1. Beside “two atoms collide”: premises and conventions

Each atom has a nucleus of spin I > 0 and one valence electron with spin 1/2 and no orbital angular momentum. The electron spins s₁, s₂ and nuclear spins I₁, I₂ are measured in units of ħ. A one-atom state is |↑,m⟩ or |↓,m⟩, where m is the nuclear spin projection; in a pair state, atom 1 stands first. The relative position is the vector R, of length r. With reduced mass μ, the collision energy is E = ħ²k²/(2μ) and the relative speed is v = ħk/μ. The incident wave runs along z, and θ is the scattering angle.

(a) The motion is nonrelativistic and the interaction is V = V_S(r)P_S + V_T(r)P_T, where P_S and P_T project on total electron spin 0 (singlet) and 1 (triplet).

(b) V_S and V_T are real, are finite or repulsive at the origin, and tend to zero at least as fast as r⁻⁶.

(c) Hyperfine and Zeeman energies are set to zero at all separations.

(d) The atoms are distinguishable. Comment 8 lifts this premise.

2. Beside “V = V_S P_S + V_T P_T”: where the exchange is hidden

From (s₁ + s₂)² = 3/2 + 2s₁·s₂, with eigenvalues 0 and 2, the product s₁·s₂ equals −3/4 on the singlet and 1/4 on the triplet. Hence

P_S = 1/4 − s₁·s₂,  P_T = 3/4 + s₁·s₂,

with P_S + P_T = 1 and P_S P_T = 0. Define

Q = P_T − P_S = 1/2 + 2s₁·s₂.  (1)

The triplet states |↑↑⟩, |↓↓⟩ and (|↑↓⟩ + |↓↑⟩)/√2 are even under interchange of the two electron spins, and the singlet (|↑↓⟩ − |↓↑⟩)/√2 is odd. Q has these same eigenvalues on this basis, so Q is the interchange: Q|↑↓⟩ = |↓↑⟩. It leaves the nuclear spins alone. Solving for the projectors gives

P_T = (1 + Q)/2,  P_S = (1 − Q)/2.  (2)

Thus V = (V_T + V_S)/2 + (V_T − V_S)Q/2. The part of the interaction that swaps spins is half the difference of the two potentials.

3. Beside “internal splittings are neglected”: what the premise buys

Take a hyperfine term H_hf = A(I₁·s₁ + I₂·s₂) with coupling constant A. Since Q interchanges s₁ and s₂,

Q H_hf Q − H_hf = A(I₁ − I₂)·(s₂ − s₁).

For A ≠ 0 this does not vanish, so H_hf does not commute with Q and couples singlet to triplet. Premise (c) removes this coupling. The Hamiltonian becomes

H = [−ħ²∇²/(2μ) + V_S]P_S + [−ħ²∇²/(2μ) + V_T]P_T,  (3)

which describes two independent problems of potential scattering. Premise (c) also gives all spin states the same energy at large r. Every outgoing channel then has the incident wave number k, and the ratio of outgoing to incoming speed in each cross section is 1.

4. Beside “the amplitude is (f_T − f_S)/2”: why amplitudes are subtracted

For c = S or T, let ψ_c be the scattering solution in the potential V_c, normalized so that at large r

ψ_c → exp(ikz) + f_c(θ) exp(ikr)/r.

For an incident spin state χ, form ψ = ψ_S P_S χ + ψ_T P_T χ. By (3), each term solves Hψ = Eψ. The two plane waves have the same k and the same coefficient, so they add up to exp(ikz)(P_S + P_T)χ = exp(ikz)χ, which is the required incident wave. This condition fixes the relative phase of the singlet and triplet parts. The scattered wave is f(θ)χ exp(ikr)/r, with the spin operator f = f_S P_S + f_T P_T. Inserting (2),

f = f_d + f_ex Q,  f_d = (f_T + f_S)/2,  f_ex = (f_T − f_S)/2.  (4)

For antiparallel electron spins, with any nuclear projections,

f|↑↓⟩ = f_d|↑↓⟩ + f_ex|↓↑⟩.

So f_d is the direct amplitude and f_ex the exchange amplitude. The factor 1/2 is the product of two overlaps of magnitude 1/√2, one on entering the singlet or triplet and one on leaving it. The minus sign is that of |↓↑⟩ in the singlet.

The state |↓↑⟩ is orthogonal to the incident state, so its wave interferes neither with the incident wave nor with the direct one. Its flux into the solid angle dΩ is v|f_ex|²dΩ. Division by the incident flux density v gives

σ_ex = ∫|f_ex|² dΩ.  (5)

5. Beside “summing over partial waves”: the omitted algebra

Define the phase shifts δ_c,l by the large-r form sin(kr − lπ/2 + δ_c,l) of the regular reduced radial function. Under premise (b) the partial-wave expansion holds:

f_c(θ) = (1/(2ik)) Σ (2l + 1)[exp(2iδ_c,l) − 1] P_l(cos θ).

Here P_l(cos θ) is the Legendre polynomial, and sums run over l = 0, 1, 2, … unless marked. In the difference f_T − f_S the terms −1 cancel. With Δ_l = δ_T,l − δ_S,l, factoring out the mean phase gives

exp(2iδ_T,l) − exp(2iδ_S,l) = 2i exp[i(δ_T,l + δ_S,l)] sin Δ_l.

Therefore

f_ex(θ) = (1/(2k)) Σ (2l + 1) exp[i(δ_T,l + δ_S,l)] sin Δ_l P_l(cos θ).  (6)

The integral of P_l(cos θ)P_l′(cos θ) over all directions is 4π/(2l + 1) for l = l′ and zero otherwise. On inserting (6) into (5), the cross terms drop out and the phase factors have modulus 1. Each l contributes (1/(4k²))(2l + 1)² sin²Δ_l times 4π/(2l + 1), so

σ_ex = (π/k²) Σ (2l + 1) sin²(δ_T,l − δ_S,l).  (7)

Adding a multiple of π to any phase shift leaves (7) unchanged, so no choice of branch is needed.

6. Beside the prefactor: why π and not 4π

The incoming part of the plane wave with angular momentum l has an amplitude of modulus (2l + 1)|P_l(cos θ)|/(2kr). Integrated over a large sphere, it carries the flux vπ(2l + 1)/k². The collision multiplies the corresponding outgoing part by the scattering matrix

U_l = exp(2iδ_S,l)P_S + exp(2iδ_T,l)P_T
= exp[i(δ_T,l + δ_S,l)] (cos Δ_l + iQ sin Δ_l).

The two forms agree for Q = +1 and for Q = −1. Acting on |↑↓⟩, this matrix keeps the spins with probability cos²Δ_l and swaps them with probability sin²Δ_l. Equation (7) is thus the incoming flux of each partial wave times its exchange probability, summed and divided by v. The contribution of one wave cannot exceed π(2l + 1)/k².

The same angular integration applied to f_c gives σ_c = (4π/k²) Σ (2l + 1) sin²δ_c,l, whose prefactor is four times larger because f_c lacks the 1/2 of (4). Let σ_d be the integral of |f_d|². Since |f_d|² + |f_ex|² = (|f_S|² + |f_T|²)/2,

σ_d + σ_ex = (σ_S + σ_T)/2.  (8)

The singlet-triplet interference cancels in the total; it decides how the total is shared between direct and exchange scattering.

7. Beside “tending to π(a_T − a_S)²”: taking the limit

Assume further that neither potential has a bound state or resonance at zero energy in any partial wave. The scattering lengths are then finite, with the sign convention

a_c = −lim (tan δ_c,0)/k as k → 0.

By the threshold laws for potentials obeying (b), the phase shifts with l ≥ 1 vanish, modulo π, as k³ or faster, and at large l they are bounded by a constant times k⁴/l⁵. Their summed contribution to (7) therefore vanishes as k⁴ or faster.

For the s wave put t_c = tan δ_c,0. The subtraction formula gives sin Δ₀ = (t_T − t_S) cos δ_T,0 cos δ_S,0, and cos²δ_c,0 = 1/(1 + t_c²). The s-wave term of (7) is then

(π/k²)(t_T − t_S)²/[(1 + t_T²)(1 + t_S²)].  (9)

As k → 0, t_c/k → −a_c and both brackets in the denominator tend to 1, so

σ_ex → π(a_T − a_S)².  (10)

In the same limit σ_c → 4πa_c², and (8) gives σ_d → π(a_T + a_S)². Equal scattering lengths make the threshold exchange cross section vanish, however different the two potentials are at short range.

8. Beside “identical atoms”: when (7) survives symmetrization

Let X interchange the whole atoms: it reverses R and swaps their internal states, nuclear spins included. X commutes with H, so ψ + ηXψ is a solution with the required symmetry, where η = +1 for bosonic atoms and η = −1 for fermionic atoms. Reversing R turns θ into π − θ. For one-atom states α, β going into α′, β′, the amplitude for the atom in α′ to leave at angle θ is therefore

G(θ) = ⟨α′β′|f(θ)|αβ⟩ + η⟨β′α′|f(π − θ)|αβ⟩.  (11)

We define the cross section so that vσ divided by the volume is the event rate for one pair. It is the integral of |G|² over the full sphere if α′ ≠ β′. If α′ = β′, opposite directions describe the same event, and the integral covers a hemisphere.

Take α = |↑,m⟩, β = |↓,m′⟩, α′ = |↓,m⟩ and β′ = |↑,m′⟩. For m ≠ m′ the second term of (11) vanishes, since f cannot change nuclear projections. Then G = f_ex, and (7) and (10) hold unchanged, with all l: the nuclear spins label the atoms.

For m = m′, G = f_ex(θ) + ηf_d(π − θ). The final pair of states is the same as the initial pair, and exchange is not a separate process. For bosons in the s wave this amplitude is f_ex + f_d = f_T.

9. Beside “doubly stretched states do not exchange”: two proofs

Let both atoms be in |↑,I⟩. The pair state χ has parallel electron spins, so Qχ = χ and P_Sχ = 0. By (4), fχ = (f_d + f_ex)χ = f_Tχ. The amplitude f_ex is present, but the swap returns the same state, so it contributes to elastic scattering. For identical bosons, (11) doubles the even partial waves and cancels the odd ones, because P_l(−cos θ) = (−1)^l P_l(cos θ). Integration over a hemisphere gives

σ_str = (8π/k²) Σ (2l + 1) sin²δ_T,l (even l), with σ_str → 8πa_T² as k → 0.  (12)

The second proof does without premise (c). The interaction in (a), the hyperfine term and the Zeeman term of a uniform field along the spin quantization axis all conserve the total spin projection M. The maximum M = 2I + 1 requires each of the four spins to have its largest projection, so it belongs to a single state. There is no other spin state to scatter into.

Both proofs carry over to two atoms in |↓,−I⟩. They do not extend to opposite stretched states: the pair |↑,I⟩, |↓,−I⟩ is a case of m ≠ m′ in comment 8 and exchanges with the full σ_ex.

10. Beside “hyperfine states”: the spin factor

Under premise (c), the one-atom states |F,m_F⟩ of total spin F = I ± 1/2 form another degenerate basis, so (11) applies to them. Take bosons with an assumed nuclear spin I = 1.5 and the s-wave process in which two atoms in |1,0⟩ go into |1,1⟩ and |1,−1⟩. The initial and final states are orthogonal, so f_d drops out and a matrix element of Q remains.

By the projection theorem, within one level F the electron spin acts as g times the vector F, where

g = [F(F + 1) + 3/4 − I(I + 1)]/[2F(F + 1)].

For F = 1 and I = 1.5, g = −1/4. Between states with both atoms in F = 1, (1) then acts as 1/2 + F₁·F₂/8. The part of F₁·F₂ that changes projections is (F₁₊F₂₋ + F₁₋F₂₊)/2, and F±|1,0⟩ = √2|1,±1⟩. Its matrix element is 1 for either order of the final states, so that of Q is 1/8. The two terms of (11) add to G = f_ex/4, and integration over the full sphere gives

σ_hf = σ_ex/16.  (13)

11. Beside the numbers: a model of ⁸⁷Rb

Take identical bosons of mass 86.909 amu, so that μ is half this mass. The assumed parameters of the model are I = 1.5, a_S = 90 a₀ and a_T = 99 a₀, where a₀ is the Bohr radius. We also assume zero-range phase shifts: tan δ_c,0 = −ka_c, and no scattering for l ≥ 1. Premise (c) is part of the model, and the results below are the model's.

Equation (10) gives the threshold value

π(a_T − a_S)² = 254 a₀² = 7.13 × 10⁻¹⁵ cm².

At a collision energy E/k_B = 10⁻⁶ K, with k_B the Boltzmann constant, k = 1.34 × 10⁷ m⁻¹ and v = 1.96 cm/s. The phase shifts are δ_S,0 = −0.0637 rad and δ_T,0 = −0.0700 rad, so the exchange probability in the s wave is sin²Δ₀ = 4.03 × 10⁻⁵. Equation (9) becomes

σ_ex = π(a_T − a_S)²/[(1 + k²a_T²)(1 + k²a_S²)] = 7.06 × 10⁻¹⁵ cm²,

which is 0.89 percent below the threshold value. For atoms with antiparallel electron spins and different nuclear projections, the exchange rate coefficient is vσ_ex = 1.38 × 10⁻¹⁴ cm³/s. For the hyperfine process of (13), σ_hf = 4.41 × 10⁻¹⁶ cm².

At the same energy, (8) gives σ_d = 3.13 × 10⁻¹² cm², and a doubly stretched pair scatters elastically with σ_str = 6.86 × 10⁻¹² cm² by (12). For the antiparallel pair, direct scattering is 443 times as frequent as exchange, because the singlet and triplet amplitudes add in f_d and nearly cancel in f_ex.

Exchange vanishes at a_T = a_S and direct scattering nearly vanishes at a_T = −a_S, while their sum (8) does not depend on the sign of a_T. The curves are the model's cross sections as a_T is varied, with a_S = 90 a₀ and E/k_B = 10⁻⁶ K held fixed. The assumed value a_T = 99 a₀, marked by the vertical line, lies close to the zero of σ_ex.

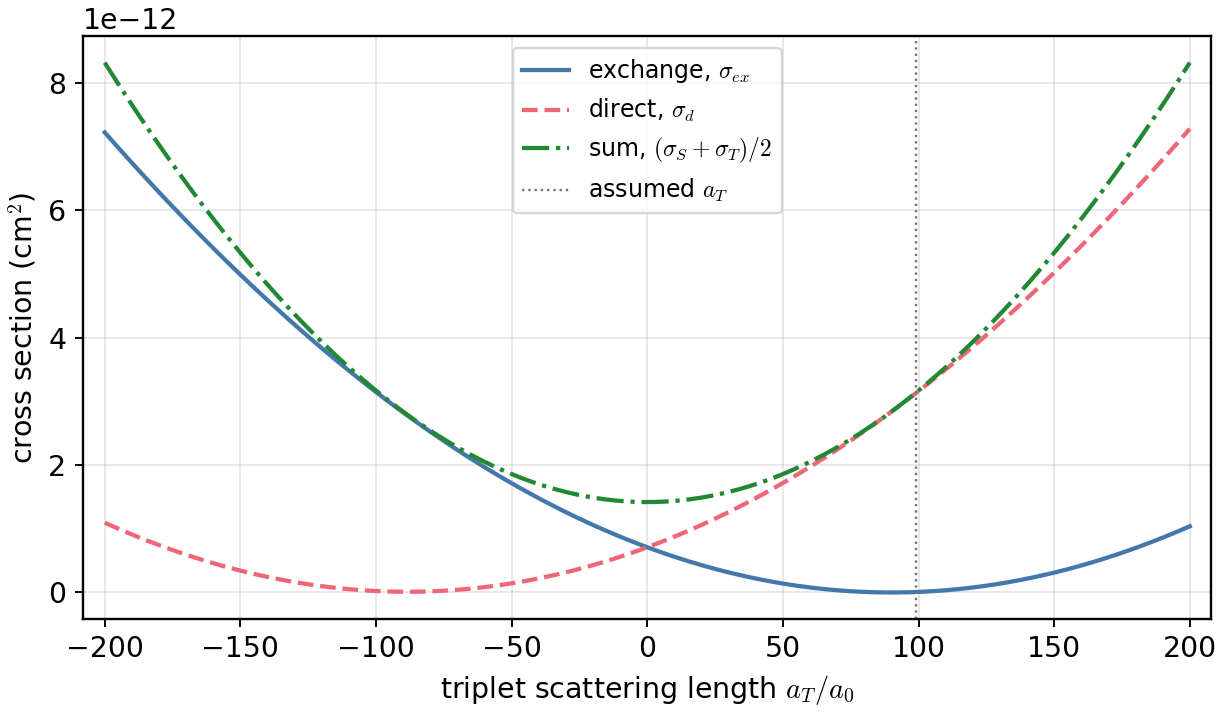

